\section*{Question}

\textbf{Why do the $T_1$ and $D_1$ diagnostics stay at zero when I stretch a two-electron bond?}

I am working through a minimal model of a single bond: two electrons in a bonding orbital $g$ and an antibonding orbital $u$, for instance the Hubbard dimer at half filling. When I pull the bond apart, the determinants $g^2$ and $u^2$ become degenerate. I expected coupled cluster built on $g^2$ to break down, and the $T_1$ and $D_1$ diagnostics to warn me. Instead, coupled cluster doubles (CCD) gives me the full configuration interaction (CI) energy, and when I add singles, both diagnostics are zero at every bond length. Can the equations be solved in closed form to see why? And which quantity does show that one determinant no longer describes the state?

\section*{Answer}

They can, and both observations follow from the inversion symmetry of this two-orbital model: the single excitation has the wrong parity to enter the lowest singlet. That state is then a combination of $g^2$ and $u^2$, which the one amplitude of CCD reproduces, and the diagnostics vanish because they are built from the singles amplitude. The stretching shows up in the doubles amplitude and in the natural occupation numbers.

\subsection*{1. Premises and conventions}

Two electrons move in the space of two real, orthonormal spatial orbitals $g$ and $u$. ``Full CI'' means diagonalisation of the Hamiltonian in this space. The Hamiltonian is spin-free,
\begin{equation}
H=\sum_{pq,\sigma}h_{pq}\,a^\dagger_{p\sigma}a_{q\sigma}
+\frac12\sum_{pqkl}\sum_{\sigma\sigma'}(pq|kl)\,
a^\dagger_{p\sigma}a^\dagger_{k\sigma'}a_{l\sigma'}a_{q\sigma},
\label{eq:H}
\end{equation}
with real integrals in chemists' notation: $p,q$ belong to one electron and $k,l$ to the other. A constant nuclear repulsion is omitted.

The bond is symmetric: $H$ commutes with an inversion under which $g$ is even and $u$ is odd. Every integral with an odd number of $u$ labels therefore equals its own negative and vanishes:
\begin{equation}
h_{gu}=0,\qquad (gg|gu)=0,\qquad (uu|ug)=0 .
\label{eq:parity}
\end{equation}

Write $|pq\rangle=a^\dagger_{p\uparrow}a^\dagger_{q\downarrow}|0\rangle$, which fixes the signs of the determinants. The three singlets are
\begin{equation}
\Phi_g=|gg\rangle,\qquad
\Phi_S=\frac{|ug\rangle+|gu\rangle}{\sqrt2},\qquad
\Phi_u=|uu\rangle .
\end{equation}
The states $\Phi_g$ and $\Phi_u$ are even and $\Phi_S$ is odd. A spin-free $H$ does not couple them to the triplet. The reference determinant is $\Phi_g$ at every bond length.

\subsection*{2. The Hamiltonian matrix}

Equation \eqref{eq:H} gives
\begin{equation}
\langle pq|H|kl\rangle=h_{pk}\delta_{ql}+\delta_{pk}h_{ql}+(pk|ql).
\end{equation}
With the exchange integral $K=(gu|gu)$, the diagonal elements in the singlet basis are
\begin{align}
E_g&=2h_{gg}+(gg|gg),\nonumber\\
E_S&=h_{gg}+h_{uu}+(gg|uu)+K,\label{eq:diag}\\
E_u&=2h_{uu}+(uu|uu).\nonumber
\end{align}
The two closed shells are coupled by $\langle\Phi_u|H|\Phi_g\rangle=K$. The couplings to $\Phi_S$ vanish by \eqref{eq:parity}. In particular $\langle\Phi_S|H|\Phi_g\rangle=\sqrt2\,[h_{gu}+(gg|gu)]=0$, which is Brillouin's condition, so $\Phi_g$ is a stationary restricted Hartree--Fock determinant.

Define
\begin{equation}
2\Delta=E_u-E_g,\qquad \omega=E_S-E_g,\qquad H'=H-E_g .
\end{equation}
In the order $(\Phi_g,\Phi_S,\Phi_u)$,
\begin{equation}
H'=\begin{pmatrix}0&0&K\\0&\omega&0\\K&0&2\Delta\end{pmatrix}.
\label{eq:matrix}
\end{equation}
The remaining premises are $K>0$, $\Delta>0$ and $\omega>0$; Section 7 verifies them for the repulsive Hubbard dimer. Stretching the bond is modelled by the limit $\Delta/K\to0$. The correlation energy $E_{\rm corr}$ is the energy of the lowest singlet minus $E_g$.

\subsection*{3. Solving CCD}

There is one double excitation,
\begin{equation}
X=a^\dagger_{u\uparrow}a^\dagger_{u\downarrow}a_{g\downarrow}a_{g\uparrow},
\qquad X\Phi_g=\Phi_u .
\end{equation}
A spin orbital cannot be emptied twice, so $X^2=0$. With the cluster operator $tX$, the exponential series stops after its linear term:
\begin{equation}
e^{\pm tX}=1\pm tX,\qquad e^{tX}\Phi_g=\Phi_g+t\,\Phi_u .
\end{equation}
Both $H'$ and $X$ map the even space $(\Phi_g,\Phi_u)$ into itself. There the similarity-transformed Hamiltonian is
\begin{align}
e^{-tX}H'e^{tX}
&=\begin{pmatrix}1&0\\-t&1\end{pmatrix}
\begin{pmatrix}0&K\\K&2\Delta\end{pmatrix}
\begin{pmatrix}1&0\\t&1\end{pmatrix}\nonumber\\
&=\begin{pmatrix}Kt&K\\K+2\Delta t-Kt^2&2\Delta-Kt\end{pmatrix}.
\label{eq:hbar}
\end{align}
The CCD equations are the projections of $e^{-tX}H'e^{tX}\Phi_g=E_{\rm corr}\Phi_g$ on $\Phi_g$ and $\Phi_u$. They are read from the first column:
\begin{equation}
E_{\rm corr}=Kt,\qquad K+2\Delta t-Kt^2=0 .
\label{eq:ccd}
\end{equation}
The quadratic has the roots $t_\pm=(\Delta\pm R)/K$, where $R=\sqrt{\Delta^2+K^2}$. Since $K>0$, the lower energy belongs to $t_-$. From here on $t$ denotes this root:
\begin{equation}
\boxed{\;t=\frac{\Delta-\sqrt{\Delta^2+K^2}}{K},\qquad
E_{\rm corr}=Kt=\Delta-\sqrt{\Delta^2+K^2}\;}
\label{eq:result}
\end{equation}
The product of the roots is $-1$, so $1/t=-(\Delta+R)/K$. Because $\Delta+R>K$, this gives
\begin{equation}
-1<t<0,\qquad t+\frac1t=-\frac{2R}{K}.
\label{eq:tid}
\end{equation}

Now compare with full CI. The even block of \eqref{eq:matrix} has the characteristic equation
\begin{equation}
\varepsilon(\varepsilon-2\Delta)-K^2=0,\qquad \varepsilon_\pm=\Delta\pm R .
\end{equation}
The third eigenvalue is $\omega>0$, whereas $\varepsilon_-<0$. The lowest singlet therefore has the energy $\varepsilon_-=Kt$. The first row of its eigenvalue equation fixes the ratio of the $\Phi_u$ and $\Phi_g$ coefficients at $\varepsilon_-/K=t$. Hence \emph{CCD gives the full CI energy and wavefunction for every $\Delta/K>0$.}

The solution stays regular as the determinants become degenerate. The derivative of the amplitude equation \eqref{eq:ccd} at the root is
\begin{equation}
2(\Delta-Kt)=2R,\qquad R\ge K ,
\label{eq:slope}
\end{equation}
so the root remains simple as $\Delta\to0$ at fixed $K$. This derivative equals $\varepsilon_+-\varepsilon_-$, the gap between the two even eigenstates, which the coupling $K$ keeps open.

\subsection*{4. Occupation numbers and the stretched limit}

The normalised state is
\begin{equation}
\Psi=\frac{\Phi_g+t\,\Phi_u}{\sqrt{1+t^2}} .
\label{eq:psi}
\end{equation}
Its spin-summed one-particle density matrix is $\gamma_{pq}=\sum_\sigma\langle\Psi|a^\dagger_{p\sigma}a_{q\sigma}|\Psi\rangle$. The element $\gamma_{gu}$ is the expectation value of an odd operator in an even state, so it is zero, and $g$ and $u$ are the natural orbitals. The determinant $\Phi_u$ has two electrons in $u$ and $\Phi_g$ has none. Using \eqref{eq:tid} in the form $t/(1+t^2)=-K/(2R)$, we find
\begin{equation}
n_u=\frac{2t^2}{1+t^2}=-\frac{Kt}{R}=1-\frac{\Delta}{R},\qquad n_g=2-n_u .
\label{eq:nu}
\end{equation}
The weight of the reference is
\begin{equation}
w_g=|\langle\Phi_g|\Psi\rangle|^2=\frac1{1+t^2}=1-\frac{n_u}{2}.
\label{eq:wg}
\end{equation}

The coupled cluster response density gives the same occupation. Make the Lagrangian $L=Kt+\lambda(K+2\Delta t-Kt^2)$ stationary in $t$; by \eqref{eq:slope} this requires $\lambda=-K/(2R)$. Adding $\eta$ times the number operator of $u$ to $H$ raises $E_u$ by $2\eta$, and so raises $\Delta$ by $\eta$. The response occupation is thus $\partial L/\partial\Delta=2\lambda t=-Kt/R$, in agreement with \eqref{eq:nu}.

These quantities depend on the single ratio $x=\Delta/K$:
\begin{equation}
t=x-\sqrt{1+x^2},\qquad n_u=1-\frac{x}{\sqrt{1+x^2}} .
\label{eq:x}
\end{equation}
Since $dn_u/dx=-(1+x^2)^{-3/2}<0$, the occupation of $u$ rises monotonically as $x$ decreases. For $x\to\infty$ the leading terms are $t\simeq-1/(2x)$ and $n_u\simeq1/(2x^2)$, and $\Psi$ tends to $\Phi_g$. For $x\to0$,
\begin{equation}
t=-1+x-\frac{x^2}{2}+O(x^4),\qquad n_u=1-x+O(x^3).
\end{equation}
In the stretched limit, therefore, $t\to-1$, both occupations tend to $1$, and $\Psi\to(\Phi_g-\Phi_u)/\sqrt2$.

\subsection*{5. The singles amplitude vanishes}

To obtain the diagnostics, go to coupled cluster singles and doubles (CCSD). The cluster operator is
\begin{equation}
\hat T=s\,\hat E+d\,X,\qquad \hat E=\sum_\sigma a^\dagger_{u\sigma}a_{g\sigma},
\end{equation}
where $s=t_g^u$ is the singles amplitude and $d$ the doubles amplitude, both still unknown. Acting on the singlets, $\hat E\Phi_g=\sqrt2\,\Phi_S$, $\hat E\Phi_S=\sqrt2\,\Phi_u$ and $\hat E\Phi_u=0$. Hence
\begin{equation}
e^{\hat T}\Phi_g=\Phi_g+s\sqrt{2}\,\Phi_S+c\,\Phi_u,\qquad c=d+s^2 .
\end{equation}
Apply \eqref{eq:matrix} and subtract $Kc$ times the same state, which removes the $\Phi_g$ component:
\begin{equation}
(H'-Kc)\,e^{\hat T}\Phi_g=s\sqrt{2}\,(\omega-Kc)\,\Phi_S+(K+2\Delta c-Kc^2)\,\Phi_u .
\end{equation}
The operator $e^{-\hat T}$ leaves $\Phi_u$ unchanged and sends $\Phi_S$ to $\Phi_S-s\sqrt{2}\,\Phi_u$. Applying it and projecting on the three singlets gives the CCSD equations:
\begin{align}
E_{\rm corr}&=Kc,\\
0&=s\,(\omega-Kc),\label{eq:singles}\\
0&=K+2\Delta c-Kc^2-2(\omega-Kc)\,s^2.\label{eq:doubles}
\end{align}
By \eqref{eq:singles}, the last term of \eqref{eq:doubles} is zero. So $c$ obeys the CCD quadratic, and the lowest solution has $c=t<0$. Then $\omega-Kc>0$, and \eqref{eq:singles} forces
\begin{equation}
s=0,\qquad d=t .
\end{equation}
The singles equation is homogeneous in $s$ because its two possible source terms, $\langle\Phi_S|H|\Phi_g\rangle$ and $c\,\langle\Phi_S|H|\Phi_u\rangle$, vanish by parity, whatever the size of $c$.

For a closed shell of $N$ correlated electrons, let $t_i^a$ be the matrix of singles amplitudes between occupied and virtual \emph{spatial} orbitals. Define $T_1$ as its Frobenius norm divided by $\sqrt N$, and $D_1$ as its largest singular value. Here $N=2$ and the matrix has the one entry $s$, so
\begin{equation}
\boxed{\;T_1=\frac{|s|}{\sqrt2}=0,\qquad D_1=|s|=0\qquad\text{for every }\Delta/K>0\;}
\label{eq:diagnostics}
\end{equation}

\subsection*{6. What the zero means}

The exponential of the singles operator changes the occupied orbital of $\Phi_g$ and leaves the state a determinant:
\begin{equation}
e^{s\hat E}\Phi_g=(a^\dagger_{g\uparrow}+s\,a^\dagger_{u\uparrow})
(a^\dagger_{g\downarrow}+s\,a^\dagger_{u\downarrow})|0\rangle .
\end{equation}
Thus $s=0$ says that correlation calls for no admixture of $u$ to the occupied orbital. In fact no other determinant has a larger overlap with $\Psi$ than $\Phi_g$ has.

To prove this, write $\Psi=\frac12\sum_{\mu\nu}A_{\mu\nu}a^\dagger_\mu a^\dagger_\nu|0\rangle$, with $A$ antisymmetric in the spin orbitals $(g{\uparrow},g{\downarrow},u{\uparrow},u{\downarrow})$. From \eqref{eq:psi},
\begin{equation}
A=\frac1{\sqrt{1+t^2}}
\begin{pmatrix}0&1&0&0\\-1&0&0&0\\0&0&0&t\\0&0&-t&0\end{pmatrix},
\qquad
A^{\mathsf T}A=\frac{\mathrm{diag}(1,1,t^2,t^2)}{1+t^2}.
\end{equation}
A determinant of orthonormal spin orbitals $\phi$ and $\chi$ has the overlap $\sum_{\mu\nu}\phi_\mu^*A_{\mu\nu}\chi_\nu^*$ with $\Psi$. By the Cauchy--Schwarz inequality, its modulus cannot exceed the largest singular value of $A$. Since $|t|<1$, that value is $1/\sqrt{1+t^2}=\sqrt{w_g}$, which $\Phi_g$ attains.

The reference is therefore a determinant of maximum overlap at every bond length, and yet its weight falls to $1/2$. As $x$ runs through the positive numbers, $n_u$ takes every value between $0$ and $1$ while $T_1=D_1=0$. Vanishing singles diagnostics consequently do not imply that one determinant dominates. Any one of $|t|$, $n_u$ and $w_g$ does measure the departure from a single determinant in this model. None of them measures an error of CCD here, since Section 3 showed that error to be zero.

The magnitude $|t|$ of the doubles amplitude, the occupation $n_u$ and the weight $w_g$ are plotted with the two diagnostics against $x=\Delta/K$, their only parameter, on a logarithmic axis. As the bond is stretched, from right to left, $|t|$ and $n_u$ rise from near $0$ towards $1$ and $w_g$ falls from near $1$ towards $1/2$, with most of the change where $\Delta$ is comparable to $K$. The line $T_1=D_1=0$ shows no trace of this crossover.

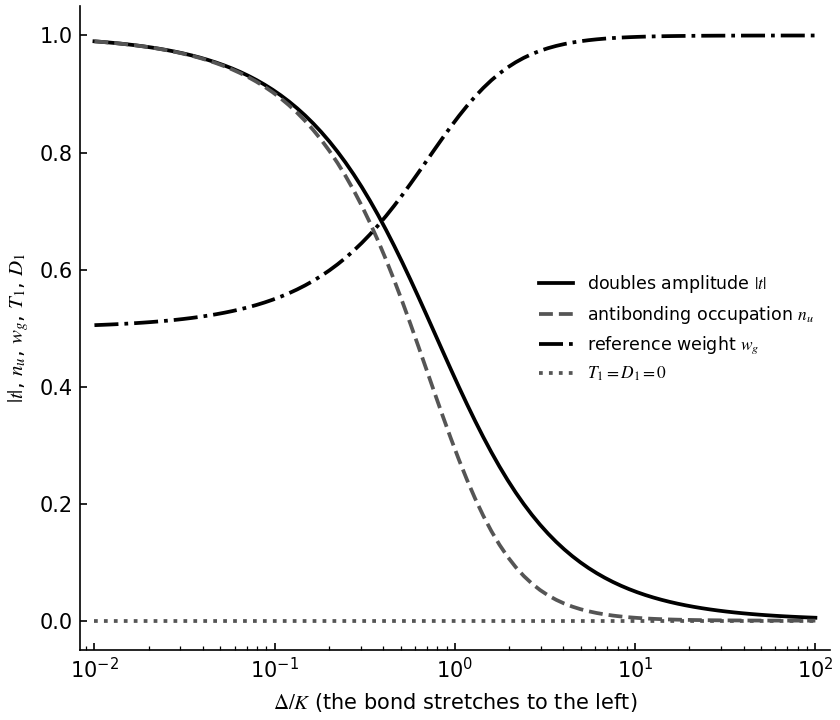

\subsection*{7. Numerical illustration: the Hubbard dimer}

Take two orthonormal site orbitals $a$ and $b$, with hopping $\tau>0$ and on-site repulsion $U>0$:
\begin{equation}
H=-\tau\sum_\sigma\left(a^\dagger_{a\sigma}a_{b\sigma}+a^\dagger_{b\sigma}a_{a\sigma}\right)
+U\left(\hat n_{a\uparrow}\hat n_{a\downarrow}+\hat n_{b\uparrow}\hat n_{b\downarrow}\right).
\end{equation}
Inversion exchanges the sites, so $g=(a+b)/\sqrt2$ and $u=(a-b)/\sqrt2$, with $h_{gg}=-\tau$ and $h_{uu}=\tau$. A two-electron integral is $U$ times the sum over sites of the product of four orbital coefficients. With an even number of $u$ labels each site contributes $U/4$, and the integral is $U/2$. Equation \eqref{eq:diag} then gives $E_g=U/2-2\tau$, $E_S=U$ and $E_u=U/2+2\tau$, so that
\begin{equation}
\Delta=2\tau,\qquad K=\frac U2,\qquad \omega=2\tau+\frac U2,\qquad x=\frac{4\tau}{U}.
\end{equation}
All three energies are positive, as the premises require. By \eqref{eq:result}, the total energy is
\begin{equation}
E=E_g+Kt=\frac U2-\sqrt{4\tau^2+\frac{U^2}{4}} .
\end{equation}
Expanding $g$ and $u$ in site orbitals shows what the amplitude does:
\begin{equation}
\Phi_g+t\,\Phi_u=\frac{1+t}{2}\bigl(|aa\rangle+|bb\rangle\bigr)
+\frac{1-t}{2}\bigl(|ab\rangle+|ba\rangle\bigr).
\end{equation}
The probability of finding both electrons on the same site is
\begin{equation}
P_{\rm ion}=\frac{(1+t)^2}{2(1+t^2)}=\frac12\left(1-\frac KR\right).
\end{equation}
As $\tau\to0$ at fixed $U$, the limit $t\to-1$ removes the ionic terms, and $E_{\rm corr}\to-U/2$ cancels the repulsion contained in $E_g$.

Assume a model repulsion $U=4$ eV, so that $K=2$ eV, and represent the stretching by the four assumed hoppings in the first column:

\begin{center}
\begin{tabular}{cccccccc}
\hline
$\tau$ (eV) & $\Delta/K$ & $t$ & $E_{\rm corr}$ (eV) & $n_u$ & $w_g$ & $P_{\rm ion}$ & $T_1,\ D_1$\\
\hline
4 & 4.00 & $-0.123$ & $-0.246$ & 0.030 & 0.985 & 0.3787 & 0\\
1 & 1.00 & $-0.414$ & $-0.828$ & 0.293 & 0.854 & 0.1464 & 0\\
0.25 & 0.25 & $-0.781$ & $-1.562$ & 0.757 & 0.621 & 0.0149 & 0\\
0.1 & 0.10 & $-0.905$ & $-1.810$ & 0.900 & 0.550 & 0.0025 & 0\\
\hline
\end{tabular}
\end{center}

In each row, $E_g+E_{\rm corr}$ equals the lowest eigenvalue of the $4\times4$ Hamiltonian in the site basis $|aa\rangle,|ab\rangle,|ba\rangle,|bb\rangle$. From the first row to the last, the antibonding occupation of the model rises from 0.030 to 0.900 and the weight of the best single determinant falls from 0.985 to 0.550, while $T_1$ and $D_1$ remain zero.